# Interference-averaged speed of light-enhanced oxidation

## Question

An oxide of thickness $X$ grows on flat silicon while KrF light shines on it. The light absorbed in the silicon speeds up the growth, and interference in the oxide makes the absorbed power depend on $X$. Find the mean growth speed over one interference period of thickness, and compare it with the speed averaged over thickness.

**Premises and conventions**

1. The oxide is a plane layer with uniform real refractive index $n$, so it absorbs no light. The gas above it has index 1.
2. The light arrives at normal incidence with vacuum wavelength $w$. It is coherent over the successive round trips in the oxide. The pulse train is represented by its constant time-averaged irradiance.
3. All light that enters the silicon is absorbed there. The light-induced part of the growth speed is proportional to this absorbed power.
4. The speed without light, $v_0\ge 0$, and all optical constants keep their values over the thickness range considered.
5. The light-induced speed is represented by its thickness mean $v_1>0$ and its first harmonic in $X$, with relative amplitude $m$, where $0<m\le 1$. The sum $v_0+v_1(1-m)$ is positive.
6. Fields carry the time factor $e^{-i\omega t}$, so that travel over a distance $X$ in the oxide multiplies a field by $e^{2\pi i nX/w}$.

**Tasks**

- (a) Derive the growth law and its thickness period.
- (b) Express the mean speed over one period as an integral.
- (c) Evaluate the integral.
- (d) Compare the result with the thickness average and explain the difference.
- (e) Find the share of time spent in the slow half of the period.
- (f) Evaluate the results for a model oxide at the KrF wavelength.

## Solution

### (a) Growth law and period

Follow a wave inside the oxide that reaches the silicon. Part of it enters the silicon. The rest is reflected with amplitude $r_s$, crosses the oxide, is reflected at the gas surface with amplitude $r_g$, and crosses the oxide again. One such round trip multiplies the field by

$$
z=r_g r_s\,e^{4\pi i nX/w}=\rho\,e^{i\theta},
\qquad
\theta=\frac{4\pi nX}{w}+\varphi .
$$

Here $\rho=|r_g r_s|$, and $\varphi$ is the phase of $r_g r_s$. Neither depends on $X$, because the reflection amplitudes of the two interfaces depend on the optical constants. For reflection inside the oxide at the gas surface, Fresnel's formula at normal incidence gives

$$
r_g=\frac{n-1}{n+1}.
$$

For $\rho<1$ the fields of all round trips add up to a geometric series. The total field entering the silicon is therefore proportional to

$$
1+z+z^2+\dots=\frac{1}{1-z}.
$$

The absorbed power is proportional to the squared modulus of this field:

$$
\frac{1}{|1-z|^2}=\frac{1}{1+\rho^2-2\rho\cos\theta}.
$$

To find its harmonics, take the real part of $(1+z)/(1-z)$ in two ways. Multiplying numerator and denominator by $1-z^*$ gives

$$
\operatorname{Re}\frac{1+z}{1-z}
=\frac{\operatorname{Re}\,(1+z-z^*-|z|^2)}{|1-z|^2}
=\frac{1-\rho^2}{1+\rho^2-2\rho\cos\theta},
$$

since $z-z^*$ is imaginary. Expanding in powers of $z$ gives

$$
\operatorname{Re}\frac{1+z}{1-z}
=\operatorname{Re}\Big(1+2\sum_{k=1}^{\infty}z^k\Big)
=1+2\sum_{k=1}^{\infty}\rho^k\cos k\theta .
$$

Hence the absorbed power, divided by its mean over $\theta$, is

$$
F(\theta)=\frac{1-\rho^2}{1+\rho^2-2\rho\cos\theta}
=1+2\rho\cos\theta+2\rho^2\cos2\theta+\dots
$$

By premise 3 the light-induced speed is $v_1F(\theta)$, with $v_1$ its thickness mean. Premise 5 keeps the mean and the first harmonic, so

$$
\boxed{\;\frac{dX}{dt}=v(X)=v_0+v_1\left[1+m\cos\left(\frac{4\pi nX}{w}+\varphi\right)\right],\qquad m=2\rho\;}
$$

The choice $\varphi=0$ gives the form with a maximum of speed at $X=0$. The phase is kept here to show that the mean speed does not depend on it.

The speed repeats when $\theta$ grows by $2\pi$. The corresponding thickness change $P$ obeys $4\pi nP/w=2\pi$, so

$$
P=\frac{w}{2n}.
$$

With the abbreviations

$$
a=v_0+v_1,\qquad b=mv_1,
$$

the law reads $v=a+b\cos\theta$. Its smallest value is $a-b=v_0+v_1(1-m)$, which is positive by premise 5. The thickness therefore rises steadily, and each thickness is passed once.

### (b) Mean speed as an integral

The mean speed $\bar v$ over one period is the thickness gained, $P$, divided by the time $T$ needed to gain it. Since $v>0$, the growth law can be solved for the time element, $dt=dX/v(X)$. Starting at any thickness $X_1\ge 0$,

$$
T=\int_{X_1}^{X_1+P}\frac{dX}{v(X)} .
$$

From $\theta=4\pi nX/w+\varphi$ it follows that $dX=\dfrac{w}{4\pi n}\,d\theta=\dfrac{P}{2\pi}\,d\theta$. The integral becomes

$$
T=\frac{P}{2\pi}\int_{\theta_1}^{\theta_1+2\pi}\frac{d\theta}{a+b\cos\theta}
=\frac{P}{2\pi}\int_{-\pi}^{\pi}\frac{d\theta}{a+b\cos\theta}.
$$

The second step holds because the integrand has period $2\pi$, so its integral over a full period does not depend on the starting point. This removes both $X_1$ and $\varphi$ from the result. The mean speed is

$$
\bar v=\frac{P}{T}
=\left[\frac{1}{2\pi}\int_{-\pi}^{\pi}\frac{d\theta}{a+b\cos\theta}\right]^{-1},
$$

which is the harmonic mean of the local speed over thickness.

### (c) Evaluation

Let $t$ be measured from the moment at which $\theta=0$. For $-\pi<\theta<\pi$,

$$
t(\theta)=\frac{P}{2\pi}\int_0^{\theta}\frac{d\theta'}{a+b\cos\theta'} .
$$

Substitute $u=\tan(\theta'/2)$, which is continuous on this interval. Then

$$
\cos\theta'=\frac{1-u^2}{1+u^2},\qquad d\theta'=\frac{2\,du}{1+u^2},
$$

and the denominator becomes

$$
a+b\cos\theta'=\frac{a(1+u^2)+b(1-u^2)}{1+u^2}=\frac{(a+b)+(a-b)u^2}{1+u^2}.
$$

The factors $1+u^2$ cancel, which leaves

$$
t(\theta)=\frac{P}{2\pi}\int_0^{\tan(\theta/2)}\frac{2\,du}{(a+b)+(a-b)u^2}.
$$

Both coefficients are positive. With $\int du/(\alpha+\beta u^2)=(\alpha\beta)^{-1/2}\arctan\big(u\sqrt{\beta/\alpha}\big)$ for $\alpha,\beta>0$,

$$
t(\theta)=\frac{P}{\pi\sqrt{a^2-b^2}}\,
\arctan\left(\sqrt{\frac{a-b}{a+b}}\,\tan\frac{\theta}{2}\right).
$$

As $\theta$ tends to $\pi$ from below, the arctangent tends to $\pi/2$. As $\theta$ tends to $-\pi$ from above, it tends to $-\pi/2$. The time for the full period is the difference of the two limits:

$$
T=\frac{P}{\pi\sqrt{a^2-b^2}}\left[\frac{\pi}{2}-\left(-\frac{\pi}{2}\right)\right]
=\frac{P}{\sqrt{a^2-b^2}} .
$$

Dividing $P$ by $T$ and restoring the original parameters gives the required mean speed:

$$
\boxed{\;\bar v=\sqrt{a^2-b^2}=\sqrt{(v_0+v_1)^2-(mv_1)^2}\;}
$$

Since each further period takes the same time $T$, growth through $N$ whole periods takes $NT$ and has the same mean speed.

### (d) Comparison with the thickness average

The average of the local speed over thickness is

$$
\frac{1}{P}\int_{X_1}^{X_1+P}v\,dX
=\frac{1}{2\pi}\int_{-\pi}^{\pi}(a+b\cos\theta)\,d\theta=a=v_0+v_1,
$$

because the cosine integrates to zero. Its difference from the mean speed follows from $a^2-\bar v^2=b^2$:

$$
a-\bar v=\frac{a^2-\bar v^2}{a+\bar v}=\frac{b^2}{a+\bar v}>0 .
$$

The mean speed therefore lies below $v_0+v_1$ when $m>0$ and $v_1>0$.

The two averages differ in their weights. The time average of the speed is

$$
\frac{1}{T}\int_0^T v\,dt=\frac{1}{T}\int_{X_1}^{X_1+P}dX=\frac{P}{T}=\bar v .
$$

It weights each thickness interval by the time spent in it, $dX/v$, which is larger where growth is slow. The thickness average gives equal intervals equal weight.

With the contrast $q=b/a$, where $0<q<1$, the relative reduction is

$$
1-\frac{\bar v}{a}=1-\sqrt{1-q^2}=\frac{q^2}{1+\sqrt{1-q^2}} .
$$

The denominator lies between 1 and 2, so the reduction lies between $q^2/2$ and $q^2$.

Two limits check the formula. For $m\to0$ the speed is uniform and $\bar v\to v_0+v_1$. For $v_0=0$ the result is $\bar v=v_1\sqrt{1-m^2}$, which tends to zero as $m\to1$. In that limit the local speed at the interference minimum vanishes and $T=P/\bar v$ grows without bound.

### (e) Time spent in the slow half

The speed exceeds $a$ where $\cos\theta>0$, that is for $-\pi/2<\theta<\pi/2$. This is half of the thickness period. Since $\tan(\pi/4)=1$, the function $t(\theta)$ from part (c) gives the share of time spent there:

$$
f_{\text{fast}}=\frac{t(\pi/2)-t(-\pi/2)}{T}
=\frac{2}{\pi}\arctan\sqrt{\frac{a-b}{a+b}} .
$$

Put $q=\cos y$ with $0<y<\pi/2$. Then

$$
\frac{a-b}{a+b}=\frac{1-\cos y}{1+\cos y}=\tan^2\frac{y}{2},
$$

so the arctangent equals $y/2$. The shares of the two halves are

$$
f_{\text{fast}}=\frac{\arccos q}{\pi},\qquad
f_{\text{slow}}=1-\frac{\arccos q}{\pi}.
$$

For $0<q<1$ the arccosine is below $\pi/2$. The slow half of the thickness period thus takes more than half of the time, which confirms the explanation in part (d).

### (f) Numerical illustration: one period under KrF light

The vacuum wavelength is $w=$ 248 nm, and the thickness change is one period. The remaining inputs are assumed parameters of a model oxide on silicon:

- oxide index $n=$ 1.5
- modulus of the reflection amplitude at the silicon $|r_s|=$ 0.75
- speed without light $v_0=$ 0.002 nm/s
- thickness mean of the light-induced speed $v_1=$ 0.018 nm/s

**Optics.** The gas surface reflects with $r_g=(n-1)/(n+1)=$ 0.200. The round-trip factor is $\rho=r_g|r_s|=$ 0.150, and the modulation is $m=2\rho=$ 0.300. The thickness period is

$$
P=\frac{w}{2n}=82.67\ \text{nm}.
$$

**Speeds.** The thickness average is $a=v_0+v_1=$ 0.0200 nm/s, and the amplitude is $b=mv_1=$ 0.00540 nm/s. The mean speed is

$$
\bar v=\sqrt{a^2-b^2}=0.01926\ \text{nm/s}.
$$

**Times.** The results for one period are:

| Quantity | Value |
|---|---|
| Time $T=P/\bar v$ | 4293 s |
| Time $P/a$ from the thickness average | 4133 s |
| Reduction $1-\bar v/a$ | 3.71 % |
| Share of time in the slow half | 58.7 % |

**Effect of the dropped harmonics.** Replacing $1+m\cos\theta$ by the full factor $F(\theta)$ from part (a), with the same $v_1$, gives

$$
\bar v_F=\left[\frac{1}{2\pi}\int_{-\pi}^{\pi}\frac{d\theta}{v_0+v_1F(\theta)}\right]^{-1}.
$$

Numerical integration yields $\bar v_F=$ 0.01929 nm/s. This is 0.15 % above $\bar v$ and still below $a$. In this model the reduction of the mean speed therefore remains when all harmonics are kept.

The plot below shows both mean speeds against the modulation $m=2\rho$, with $v_0=$ 0.002 nm/s and $v_1=$ 0.018 nm/s held fixed. Both fall further below the thickness average $a$ as the modulation grows. They nearly coincide at the modulation of the model oxide, but at strong modulation the first harmonic alone clearly overstates the reduction.

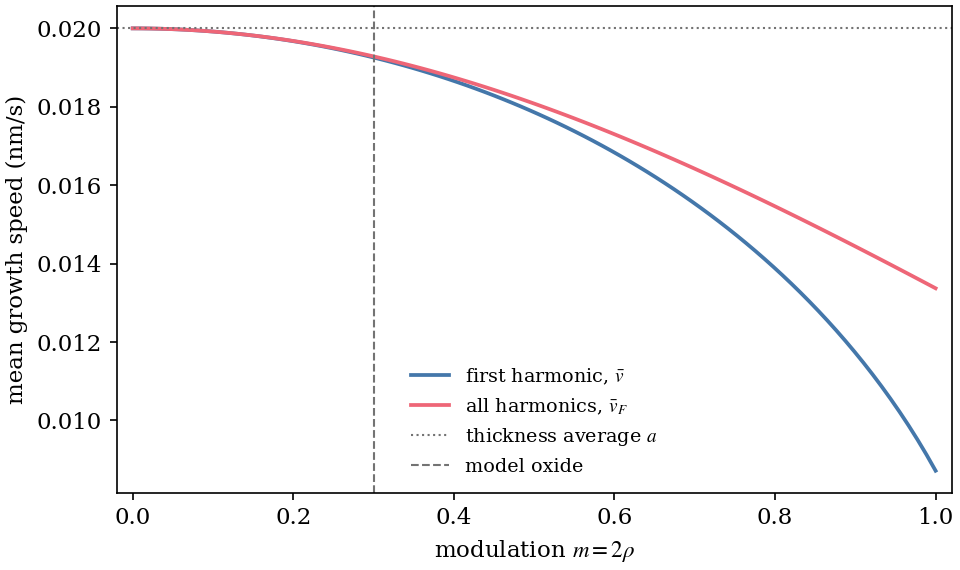

